# Radial penetration into a slot fed from a central hole

## Result

A flat slot of uniform height $H$ surrounds a round opening of radius $a$. Reactant vapour enters at $r=a$ and coats both faces outward. The exposure needed to saturate both faces out to radius $R$ is

$$
F t=\frac{3\Gamma}{8H^{2}}\left[R^{2}\ln\frac{R}{a}-\frac{R^{2}-a^{2}}{2}\right],\qquad R\ge a .
$$

Here $t$ is the exposure time and $F$ is the impingement rate at the opening: the number of reactant molecules that strike unit area from one side per unit time. $\Gamma$ is the number of reactant molecules taken up per unit area of one face at saturation. The radius $R$ is measured from the axis of the opening, so the penetration depth is $x=R-a$.

For $x/a\to0$ the result becomes the straight-slot law

$$
F t=\frac{3\Gamma x^{2}}{8H^{2}} .
$$

Solved for the radius, the result reads

$$
R=a\exp\left\{\frac12\left[1+W_0\!\left(\frac{q-1}{e}\right)\right]\right\},\qquad q=\frac{16H^{2}Ft}{3\Gamma a^{2}},
$$

where $W_0$ is the principal branch of the Lambert function, defined by $W e^{W}=z$, and $e$ is the base of natural logarithms.

## Premises

1. **Geometry.** The slot is rotationally symmetric and extends beyond $R$. The gas density $n(r,t)$ is averaged over the height.
2. **Transport.** Molecules collide with the walls and not with each other, and the walls re-emit them diffusely. The flux density is $J=-D\,\partial n/\partial r$, with the Knudsen diffusivity of a long circular tube, $D=d\bar v/3$, in which the tube diameter $d$ is replaced by the hydraulic diameter of the slot. The mean thermal speed is $\bar v=\sqrt{8k_BT/(\pi m)}$ for molecular mass $m$ and temperature $T$.
3. **Supply.** The density at $r=a$ is held at the constant value $n_0$, and the temperature is uniform.
4. **Surface reaction.** Uptake is irreversible and stops at $\Gamma$ molecules per unit area. It is fast enough for diffusion to set the rate. The faces are therefore saturated for $a<r<R(t)$ and bare for $r>R(t)$, and the gas density vanishes at the front $r=R(t)$. Reaction products do not affect transport or uptake.
5. **Small gas storage.** The limit $\varepsilon=n_0H/(2\Gamma)\to0$ is taken.
6. **Start.** Both faces are bare at $t=0$, so $R(0)=a$.

## Proof

### Step 1: diffusivity of the slot

The hydraulic diameter is four times the open cross-section divided by the wetted perimeter. At radius $r$ the gas crosses a cylindrical band of area $2\pi rH$. This band meets the two faces along two circles of total length $4\pi r$. Hence

$$
d_h=\frac{4(2\pi rH)}{4\pi r}=2H,\qquad D=\frac{2H\bar v}{3}.
$$

The radius cancels, so $D$ is the same throughout the slot.

### Step 2: the gas behind the front

Saturated faces take up no molecules. Conservation in a ring between $r$ and $r+dr$ therefore gives

$$
\frac{\partial n}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right),\qquad a<r<R(t).
$$

While the front advances by $dR$, it saturates the area $2\cdot2\pi R\,dR$, where the first factor counts the two faces. The molecules arriving through the band $2\pi RH$ supply this uptake:

$$
4\pi\Gamma R\frac{dR}{dt}=-2\pi RHD\left.\frac{\partial n}{\partial r}\right|_{r=R}.
$$

To see what premise 5 does, introduce the scaled variables

$$
\rho=\frac ra,\qquad u=\frac n{n_0},\qquad \tau=\frac{HDn_0}{2\Gamma a^{2}}\,t .
$$

The two balances become

$$
\varepsilon\frac{\partial u}{\partial\tau}=\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial u}{\partial\rho}\right),
\qquad
\frac{d\rho_f}{d\tau}=-\left.\frac{\partial u}{\partial\rho}\right|_{\rho=\rho_f},\qquad \rho_f=\frac Ra .
$$

The storage term carries the factor $\varepsilon$, while the front equation does not contain $\varepsilon$. In the limit $\varepsilon\to0$ the density thus obeys the steady equation at each position of the moving front.

### Step 3: density profile and inflow

The steady equation states that $r\,\partial n/\partial r$ is independent of $r$. One integration gives a logarithm, and the conditions $n(a)=n_0$ and $n(R)=0$ fix its two constants:

$$
n(r)=n_0\frac{\ln(R/r)}{\ln(R/a)} .
$$

Since $\partial n/\partial r=-n_0/[r\ln(R/a)]$, the number of molecules crossing any radius per unit time is

$$
\dot N=-2\pi rHD\frac{\partial n}{\partial r}=\frac{2\pi HDn_0}{\ln(R/a)} .
$$

### Step 4: motion of the front

Equating this inflow to the uptake at the front gives

$$
4\pi\Gamma R\frac{dR}{dt}=\frac{2\pi HDn_0}{\ln(R/a)}
\quad\Longrightarrow\quad
2R\ln\frac Ra\,dR=\frac{HDn_0}{\Gamma}\,dt .
$$

Integrate from $R(0)=a$, writing $s$ for the running radius. Integration by parts yields

$$
2\int_a^R s\ln\frac sa\,ds
=\left[s^{2}\ln\frac sa\right]_a^R-\int_a^Rs\,ds
=R^{2}\ln\frac Ra-\frac{R^{2}-a^{2}}2 .
$$

Therefore

$$
\frac{HDn_0t}{\Gamma}=R^{2}\ln\frac Ra-\frac{R^{2}-a^{2}}2 .
$$

### Step 5: from density to impingement rate

For a Maxwell distribution, the one-sided impingement rate follows from the velocity component $v_x$ normal to the area:

$$
F=n_0\int_0^\infty v_x\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv_x^2/(2k_BT)}\,dv_x
=n_0\sqrt{\frac{k_BT}{2\pi m}}=\frac{n_0\bar v}{4}.
$$

With the diffusivity from Step 1,

$$
Dn_0=\frac{2H}{3}\,\bar v n_0=\frac{8HF}{3},
\qquad
\frac{HDn_0t}{\Gamma}=\frac{8H^{2}Ft}{3\Gamma}.
$$

Inserting this into the last equation of Step 4 and multiplying by $3\Gamma/(8H^2)$ gives the stated exposure. $\square$

## The straight-slot limit

In a straight slot whose side walls are omitted, a width $w$ has open area $wH$ and wetted perimeter $2w$. The hydraulic diameter is again $2H$, and $D$ is unchanged. The steady density falls linearly from $n_0$ to zero over the depth $x$. The balance per unit width is

$$
2\Gamma\frac{dx}{dt}=\frac{HDn_0}{x}
\quad\Longrightarrow\quad
x^{2}=\frac{HDn_0t}{\Gamma}=\frac{8H^{2}Ft}{3\Gamma},
$$

which is the straight-slot law.

For the radial slot, set $\xi=x/a=R/a-1$ and write the bracket in the result as $a^{2}g(\xi)$, with

$$
g(\xi)=(1+\xi)^{2}\ln(1+\xi)-\xi-\frac{\xi^{2}}2,
\qquad g(0)=0,
\qquad g'(\xi)=2(1+\xi)\ln(1+\xi).
$$

For $\xi>0$ the inequalities $0<\ln(1+\xi)<\xi$ hold. The function $(1+\xi)\ln(1+\xi)$ vanishes at $\xi=0$ and has the derivative $1+\ln(1+\xi)$, which lies between $1$ and $1+\xi$. Integrating these bounds gives

$$
\xi<(1+\xi)\ln(1+\xi)<\xi+\frac{\xi^{2}}2 .
$$

Doubling and integrating once more,

$$
\xi^{2}<g(\xi)<\xi^{2}+\frac{\xi^{3}}3,
\qquad\text{so}\qquad
1<\frac{(Ft)_{\rm radial}}{(Ft)_{\rm straight}}<1+\frac{x}{3a}
$$

at equal depth $x>0$. The ratio tends to 1 as $x/a\to0$, which proves the limit. The lower bound shows that the radial slot needs the larger exposure at every positive depth.

The two geometric effects can be separated in the exposure needed per additional depth:

$$
\frac{d(Ft)_{\rm radial}/dx}{d(Ft)_{\rm straight}/dx}
=\frac Ra\cdot\frac{a\ln(R/a)}{R-a}.
$$

The first factor exceeds 1 because the circumference to be coated grows. The second is below 1 because the widening path lowers the diffusion resistance. Their product exceeds 1 by the inequality above.

## Solving for the radius

Let $S=(R/a)^2$. Multiplying the result by $16H^{2}/(3\Gamma a^{2})$ gives

$$
q=S\ln S-S+1 .
$$

Put $S=e^{1+w}$. Then $S\ln S-S=w\,e^{1+w}$, and hence

$$
we^{w}=\frac{q-1}{e}.
$$

Since $R\ge a$ means $S\ge1$, it follows that $w\ge-1$. This selects the principal branch, $w=W_0((q-1)/e)$. Taking the square root of $S$ gives the stated formula for $R$.

## Numerical illustration

A lateral test cavity has height $H=$ 500 nm and is reached from a round opening of radius $a=$ 10 µm. Both faces are to be coated out to $R=$ 110 µm, a depth of 100 µm beyond the edge of the opening.

The reactant is a model vapour with assumed molecular mass 100 amu, assumed saturation uptake $\Gamma=$ 4 nm$^{-2}$ and assumed collision diameter 0.6 nm. It is the sole gas present, at a pressure of $p=$ 10 Pa and a temperature of 500 K.

**Check of two premises.** The ideal-gas law gives $n_0=p/(k_BT)$. For equal hard spheres of diameter $\delta$ the mean free path is $\lambda=1/(\sqrt2\,\pi\delta^2n_0)$. At the opening it equals 432 µm, or 863 times the slot height. Deeper in the slot the density is lower and the mean free path longer. The storage parameter is $\varepsilon=n_0H/(2\Gamma)=$ 9.05 × 10⁻⁵.

**Exposure.** The impingement rate is

$$
F=\frac{n_0\bar v}{4}=\frac{p}{\sqrt{2\pi mk_BT}},
$$

which gives 1.18 × 10²³ m$^{-2}$ s$^{-1}$. The bracket in the result equals 2.30 × 10⁴ µm$^2$, and the required exposure is $Ft=$ 1.38 × 10²³ m$^{-2}$. The corresponding time is

$$
t=\frac{3\Gamma}{8H^{2}F}\left[R^{2}\ln\frac Ra-\frac{R^{2}-a^{2}}2\right],
$$

or 1.17 s.

**Comparison.** A straight slot of the same height and depth needs 0.509 s, so the radial geometry raises the exposure by a factor of 2.30. After half the radial time, the formula for $R$ places the front at 83.9 µm from the axis, a depth of 73.9 µm. These times and positions belong to the model vapour with the assumed parameters.

At every positive depth the radial slot needs more time than the straight slot, and the difference shrinks as the opening becomes wider. The curves give the exposure time $t$ against the penetration depth $x=R-a$ for three opening radii and for the straight slot. The height $H=$ 500 nm, the pressure $p=$ 10 Pa, the temperature $T=$ 500 K and the properties of the model vapour are held fixed.

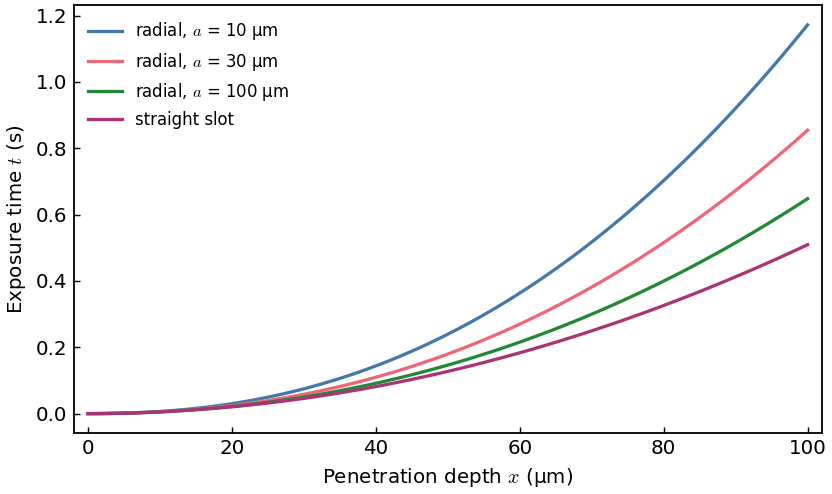

